\appendix
\section{Reactive heat capacity of a gas--solid equilibrium mixture}

\subsection{Temperature response of the extents}

A closed mixture of gas and solid phases is held at temperature $T$ and constant pressure $P$. Its composition is described by independent reactions $r$ with extents $\xi_r$, so that the amount of species $i$ is
\begin{equation}
n_i=n_i^{0}+\sum_r\nu_{ir}\,\xi_r ,
\label{eq:amounts}
\end{equation}
with $\nu_{ir}$ positive for products and negative for reactants. The set of phases is taken as unchanged over the temperature interval considered, and every species keeps a positive amount. Equilibrium is then an interior minimum of the Gibbs energy $G(T,P,\boldsymbol\xi)$. Define
\begin{equation}
M_{rs}=\left(\frac{\partial^2G}{\partial\xi_r\,\partial\xi_s}\right)_{T,P},\qquad
h_r=\left(\frac{\partial H}{\partial\xi_r}\right)_{T,P},\qquad
s_r=\left(\frac{\partial S}{\partial\xi_r}\right)_{T,P},
\label{eq:defs}
\end{equation}
where derivatives with respect to one extent keep the others fixed. The matrix $M$ is symmetric, and it is assumed to be positive definite at the minimum.

The equilibrium conditions are $\partial G/\partial\xi_r=0$ for all $r$. They hold at each temperature, so their total derivative along the equilibrium path vanishes:
\begin{equation}
\frac{\partial^2G}{\partial T\,\partial\xi_r}+\sum_sM_{rs}\frac{d\xi_s}{dT}=0 .
\label{eq:path}
\end{equation}
Because $(\partial G/\partial T)_{P,\xi}=-S$, the first term is $-s_r$. Because $G=H-TS$, the equilibrium condition itself reads $h_r-Ts_r=0$, so $s_r=h_r/T$. Hence
\begin{equation}
\frac{d\boldsymbol\xi}{dT}=\frac{1}{T}\,M^{-1}\boldsymbol h .
\label{eq:shift}
\end{equation}

The heat capacity at constant pressure is the derivative of the enthalpy along the same path. The chain rule separates the part at fixed extents, the frozen heat capacity $C_{\rm fr}$, from the part carried by the reactions:
\begin{equation}
C_{\rm eq}=C_{\rm fr}+\boldsymbol h^{\mathsf T}\frac{d\boldsymbol\xi}{dT}
=C_{\rm fr}+\frac{1}{T}\,\boldsymbol h^{\mathsf T}M^{-1}\boldsymbol h .
\label{eq:capacity}
\end{equation}
The inverse of a positive definite matrix is positive definite. The excess $\Delta C=C_{\rm eq}-C_{\rm fr}$ is therefore non-negative, and it vanishes only if every $h_r$ is zero.

The excess does not depend on the choice of independent reactions. If $\boldsymbol\xi=A\boldsymbol\xi'$ with an invertible matrix $A$, then $\boldsymbol h'=A^{\mathsf T}\boldsymbol h$ and $M'=A^{\mathsf T}MA$, and the factors of $A$ cancel in $\boldsymbol h'^{\mathsf T}M'^{-1}\boldsymbol h'$.

\subsection{Ideal gas over pure solids}

Let the gas be ideal and each solid be a pure phase. A gas species then has the chemical potential
\begin{equation}
\mu_i=\mu_i^\circ(T)+RT\ln\frac{n_iP}{nP^\circ},
\label{eq:mu}
\end{equation}
where $n$ is the total amount of gas and $P^\circ$ the standard pressure. The chemical potential of a pure solid does not depend on the extents. With $\bar\nu_r=\sum_{i\in{\rm gas}}\nu_{ir}$, differentiating $\partial G/\partial\xi_r=\sum_i\nu_{ir}\mu_i$ gives
\begin{equation}
M_{rs}=RT\left[\sum_{i\in{\rm gas}}\frac{\nu_{ir}\nu_{is}}{n_i}-\frac{\bar\nu_r\bar\nu_s}{n}\right].
\label{eq:Mideal}
\end{equation}

The sign of this matrix follows from a variance. For any vector $\boldsymbol z$ put $u_i=\sum_r\nu_{ir}z_r/n_i$ for the gas species, and let angle brackets denote the mean weighted with the mole fractions $n_i/n$. Then
\begin{equation}
\boldsymbol z^{\mathsf T}M\boldsymbol z=nRT\left(\langle u^2\rangle-\langle u\rangle^2\right)\ge0 .
\label{eq:variance}
\end{equation}
Equality requires all $u_i$ to be equal. Thus $M$ is positive definite exactly when no non-zero combination of the reactions changes all gas amounts in proportion to those amounts, a change of zero included.

\subsection{CO--CO$_2$ gas over graphite}

The model contains graphite in excess and a gas of CO and CO$_2$, connected by
\begin{equation}
{\rm C(s)}+{\rm CO_2}\rightleftharpoons2\,{\rm CO}.
\label{eq:reaction}
\end{equation}
One unit of extent consumes one mole of graphite. Here $u_{\rm CO}$ and $u_{\rm CO_2}$ have opposite signs for every $z\neq0$, so $M$ is positive. Let $x$ be the mole fraction of CO and $b=n_{\rm CO}+2n_{\rm CO_2}$ the amount of oxygen atoms, which the reaction conserves. The gas amount is $n=b/(2-x)$. If $\xi=0$ denotes the state with all oxygen in CO$_2$, then $n_{\rm CO}=2\xi$ and
\begin{equation}
\xi=\frac{b\,x}{2(2-x)} .
\label{eq:extent}
\end{equation}
Equation \eqref{eq:Mideal} becomes
\begin{equation}
M=\frac{RT}{n}\left[\frac4x+\frac1{1-x}-1\right]=\frac{RT}{b\,g(x)},\qquad
g(x)=\frac{x(1-x)}{(2-x)^3},
\label{eq:Mg}
\end{equation}
and the excess heat capacity is
\begin{equation}
\Delta C=\frac{b\,h^2}{RT^2}\,g(x).
\label{eq:excess}
\end{equation}

The total pressure is $P=P^\circ$, with $P^\circ$ equal to 1 bar. Graphite is then in its standard state, and the equilibrium constant is
\begin{equation}
K=\frac{x^2}{1-x},\qquad
\lambda(x)\equiv\frac{d\ln K}{dx}=\frac{2-x}{x(1-x)} .
\label{eq:K}
\end{equation}
The reaction enthalpy $h$ is taken as independent of temperature and pressure. The van 't Hoff equation $d\ln K/dT=h/(RT^2)$ then integrates to
\begin{equation}
\ln\frac{K(T_2)}{K(T_1)}=\frac hR\left(\frac1{T_1}-\frac1{T_2}\right).
\label{eq:vanthoff}
\end{equation}
The model has two unknown parameters, $h$ and the standard reaction entropy $\Delta S^\circ$. They fix $K$ through $-RT\ln K=h-T\Delta S^\circ$.

\subsection{The inverse problem}

The readings in Table~\ref{tab:data} are made for this exercise and rounded as data are. The parameters inferred from them belong to this data set and this model. The heat capacities refer to the gas and graphite together, with the container subtracted, and to the limit of small temperature modulation at constant pressure. In the slow measurement the mixture stays at equilibrium throughout the cycle, which gives $C_{\rm eq}$. In the fast measurement the extent stays constant, which gives $C_{\rm fr}$. The stated errors are independent standard errors; temperatures and pressure are taken as free of error.

\begin{table}[h]
\caption{Readings made for the exercise.}
\label{tab:data}
\begin{tabular}{llll}
\hline
Quantity & Temperature (K) & Reading & Standard error\\
\hline
$C_{\rm eq}$ (J\,K$^{-1}$) & 950 & 3.80 & 0.05\\
$C_{\rm fr}$ (J\,K$^{-1}$) & 950 & 0.70 & 0.02\\
$b$ (mol) & all & 0.01000 & 0.00005\\
$x_0$ & 950 & 0.534 & 0.004\\
$x_-$ & 940 & 0.499 & 0.004\\
$x_+$ & 960 & 0.573 & 0.004\\
\hline
\end{tabular}
\end{table}

The task is to find $h$, $K$ and $\Delta S^\circ$ with their standard errors, and then to predict the gas composition at 1000 K. Below, $T_0$, $T_-$ and $T_+$ are the temperatures of $x_0$, $x_-$ and $x_+$.

\paragraph{Calorimetric estimate.} Solving Eq.~\eqref{eq:excess} for the enthalpy gives
\begin{equation}
|h|=h_{\rm c}=T_0\sqrt{\frac{R\,\Delta C}{b\,g(x_0)}} .
\label{eq:hc}
\end{equation}
The excess is 3.10 J\,K$^{-1}$ and $g(x_0)$ is 0.0790, so $h_{\rm c}$ is 171.6 kJ\,mol$^{-1}$. The excess is quadratic in $h$. The excess heat capacity at one temperature, even with the composition known, leaves the sign of $h$ open.

\paragraph{Estimate from the compositions.} Equation \eqref{eq:vanthoff} applied to the two outer temperatures gives
\begin{equation}
h_{\rm v}=\frac{R}{D}\ln\frac{K(x_+)}{K(x_-)},\qquad
D=\frac1{T_-}-\frac1{T_+} .
\label{eq:hv}
\end{equation}
Its value is 163.7 kJ\,mol$^{-1}$. The positive sign selects $h=+h_{\rm c}$ in Eq.~\eqref{eq:hc}. The reaction as written is endothermic, and by Eq.~\eqref{eq:shift} heating at constant pressure consumes graphite while cooling deposits it.

\subsection{How the data errors carry through}

Errors are propagated to first order. The logarithm of Eq.~\eqref{eq:hc} has the differential
\begin{equation}
\frac{\delta h_{\rm c}}{h_{\rm c}}=\frac12\left[\frac{\delta C_{\rm eq}-\delta C_{\rm fr}}{\Delta C}-\frac{\delta b}{b}-\ell(x_0)\,\delta x_0\right],
\label{eq:dhc}
\end{equation}
where
\begin{equation}
\ell(x)=\frac{d\ln g}{dx}=\frac1x-\frac1{1-x}+\frac3{2-x}.
\label{eq:ell}
\end{equation}
The independent errors add in squares:
\begin{equation}
\frac{\sigma_{\rm c}^2}{h_{\rm c}^2}=\frac14\left[\frac{\sigma_{\rm eq}^2+\sigma_{\rm fr}^2}{(\Delta C)^2}+\frac{\sigma_b^2}{b^2}+\ell(x_0)^2\sigma_x^2\right].
\label{eq:sc}
\end{equation}
This gives $\sigma_{\rm c}$ as 1.7 kJ\,mol$^{-1}$. For the second estimate, $\delta\ln K=\lambda\,\delta x$ yields
\begin{equation}
\sigma_{\rm v}=\frac{R\,\sigma_x}{D}\sqrt{\lambda(x_+)^2+\lambda(x_-)^2},
\label{eq:sv}
\end{equation}
which is 12.6 kJ\,mol$^{-1}$. The value of $h_{\rm v}$ exceeds five times its standard error, so the data fix the sign. The difference between $h_{\rm c}$ and $h_{\rm v}$ is smaller than its standard error $(\sigma_{\rm c}^2+\sigma_{\rm v}^2)^{1/2}$, so the two estimates are compatible.

They use different readings and are therefore independent. In the mean $\bar h=wh_{\rm c}+(1-w)h_{\rm v}$ the variance $w^2\sigma_{\rm c}^2+(1-w)^2\sigma_{\rm v}^2$ is smallest for
\begin{equation}
w=\frac{\sigma_{\rm v}^2}{\sigma_{\rm c}^2+\sigma_{\rm v}^2},\qquad
\bar\sigma^2=\frac{\sigma_{\rm c}^2\,\sigma_{\rm v}^2}{\sigma_{\rm c}^2+\sigma_{\rm v}^2}.
\label{eq:weight}
\end{equation}
The weight $w$ is 0.983, and it is held fixed in the propagation. The inferred enthalpy $\bar h$ is 171.5 kJ\,mol$^{-1}$ with a standard error of 1.7 kJ\,mol$^{-1}$. At 950 K, Eq.~\eqref{eq:shift} then gives a graphite consumption of 18.0 $\mu$mol per kelvin of heating.

The composition $x_0$ gives $K_0=K(x_0)$ as 0.612. The standard error of $\ln K_0$ is $\lambda_0\sigma_x$ with $\lambda_0=\lambda(x_0)$, or 0.0236. The standard reaction Gibbs energy $-RT_0\ln K_0$ is 3.88 kJ\,mol$^{-1}$, with a standard error of 0.19 kJ\,mol$^{-1}$.

The entropy combines both results,
\begin{equation}
\Delta S^\circ=\frac{\bar h}{T_0}+R\ln K_0 ,
\label{eq:entropy}
\end{equation}
and the same reading $x_0$ enters both terms. Equation \eqref{eq:dhc} gives their connection through the covariance of $\bar h$ and $x_0$,
\begin{equation}
c=-\frac12\,w\,h_{\rm c}\,\ell(x_0)\,\sigma_x^2 .
\label{eq:cov}
\end{equation}
Consequently
\begin{equation}
\sigma_S^2=\frac{\bar\sigma^2}{T_0^2}+R^2\lambda_0^2\sigma_x^2+\frac{2R\lambda_0c}{T_0},\qquad
{\rm cov}(\bar h,\Delta S^\circ)=\frac{\bar\sigma^2}{T_0}+R\lambda_0c .
\label{eq:sS}
\end{equation}
The inferred entropy is 176.4 J\,mol$^{-1}$\,K$^{-1}$ with a standard error of 1.7 J\,mol$^{-1}$\,K$^{-1}$. The correlation coefficient of $\bar h$ and $\Delta S^\circ$ is 0.994: an enthalpy that is too large is accompanied by an entropy that is too large.

\subsection{Prediction at another temperature}

For a temperature $T'$ put $\delta=1/T_0-1/T'$. Equation \eqref{eq:vanthoff} and the covariance \eqref{eq:cov} give
\begin{equation}
\ln K(T')=\ln K_0+\frac{\delta\,\bar h}{R},\qquad
\sigma_{\ln K}^2=\lambda_0^2\sigma_x^2+\frac{\delta^2\bar\sigma^2}{R^2}+\frac{2\lambda_0\,\delta\,c}{R}.
\label{eq:predict}
\end{equation}
At 1000 K and $P=P^\circ$ the predicted $K$ is 1.81, and the standard error of its logarithm is 0.0221. The composition is the positive root of $x^2+Kx-K=0$,
\begin{equation}
x=\frac{-K+\sqrt{K(K+4)}}2,\qquad
\sigma_{x'}=\frac{\sigma_{\ln K}}{\lambda(x)} .
\label{eq:root}
\end{equation}
The predicted CO mole fraction is 0.717 with a standard error of 0.0035.

The same prediction can be written as $\ln K(T')=\Delta S^\circ/R-\bar h/(RT')$. If the covariance in Eq.~\eqref{eq:sS} were dropped there, the standard error would come out as 0.283, more than ten times the correct value. A report of $\bar h$ and $\Delta S^\circ$ from these data therefore needs their covariance as well as their standard errors.

With the covariance kept, the standard error of $\ln K(T')$ is smallest somewhat above $T_0$, and it grows towards both lower and higher temperatures. The figure shows it against $T'$ together with the result of dropping the covariance of $\bar h$ and $\Delta S^\circ$, for the readings and standard errors of Table~\ref{tab:data} with $T_0$ fixed at 950 K. Without the covariance the error is several times too large over the whole range shown, and the minimum near $T_0$ is lost.

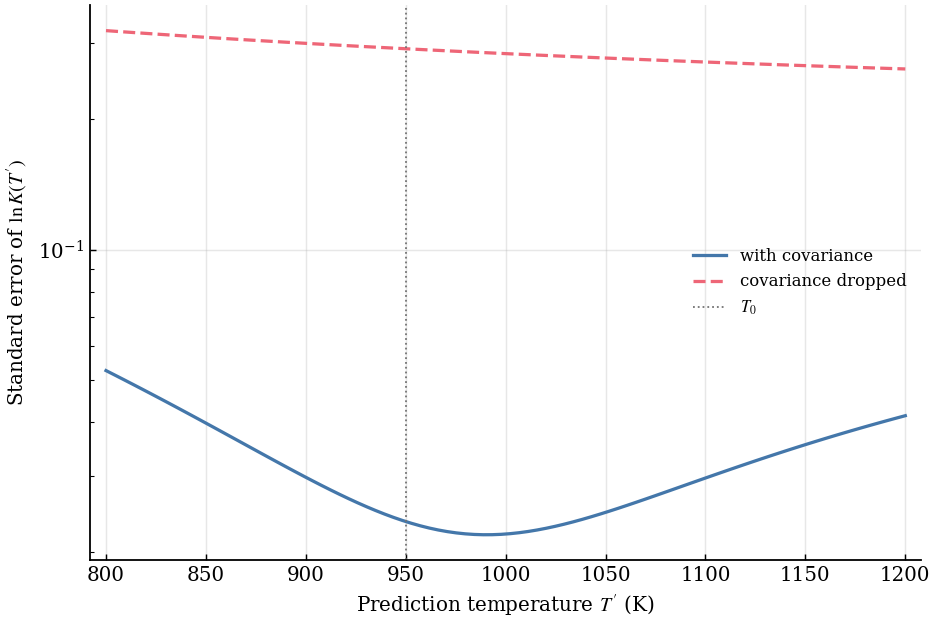

\subsection{Pressure of least calorimetric error}

At fixed $T_0$ and $b$ the pressure changes the composition and with it $g(x)$. Setting $\ell(x)=0$ in Eq.~\eqref{eq:ell} and clearing denominators gives $x^2+2x-2=0$. The root between 0 and 1 and the value of $g$ there are
\begin{equation}
x_*=\sqrt3-1,\qquad g(x_*)=\frac1{6\sqrt3}.
\label{eq:optimum}
\end{equation}
Since $g$ vanishes at $x=0$ and $x=1$ and is positive between them, this single stationary point is its maximum. For fixed standard errors of the readings, two terms of Eq.~\eqref{eq:sc} are then smallest together: the excess $\Delta C$ is largest, and the error of $x$ drops out to first order. The oxygen term does not change. Hence $x_*$ minimises $\sigma_{\rm c}$.

For a pressure $P$ other than $P^\circ$, and with the molar volume $V$ of graphite constant, the equilibrium condition is
\begin{equation}
\ln\frac{x^2P}{(1-x)P^\circ}=\ln K+\frac{V(P-P^\circ)}{RT}.
\label{eq:pressure}
\end{equation}
If the last term is dropped, $x_*^2/(1-x_*)=2$ gives the pressure $P_*=KP^\circ/2$, which is 0.306 bar for the inferred $K_0$. The dropped term can be bounded with the lattice constants of graphite, $a$ of 2.461 \AA\ (Wikipedia) and $c_{\rm l}$ of 6.7076 \AA\ (Lebedeva 2016), both compiled values. The AB-stacked cell has the volume $\sqrt3\,a^2c_{\rm l}/2$ and holds four atoms, so
\begin{equation}
V=\frac{\sqrt3}{8}\,N_{\rm A}\,a^2c_{\rm l} .
\label{eq:volume}
\end{equation}
This is 5.30 cm$^3$\,mol$^{-1}$. With this volume assumed at 950 K, the magnitude of the dropped term at $P_*$ is less than one hundredth of the standard error of $\ln K_0$.

With the standard errors of Table~\ref{tab:data}, a calorimetric measurement at $P_*$ would determine $h_{\rm c}$ to 1.3 kJ\,mol$^{-1}$, compared with 1.7 kJ\,mol$^{-1}$ at $P^\circ$.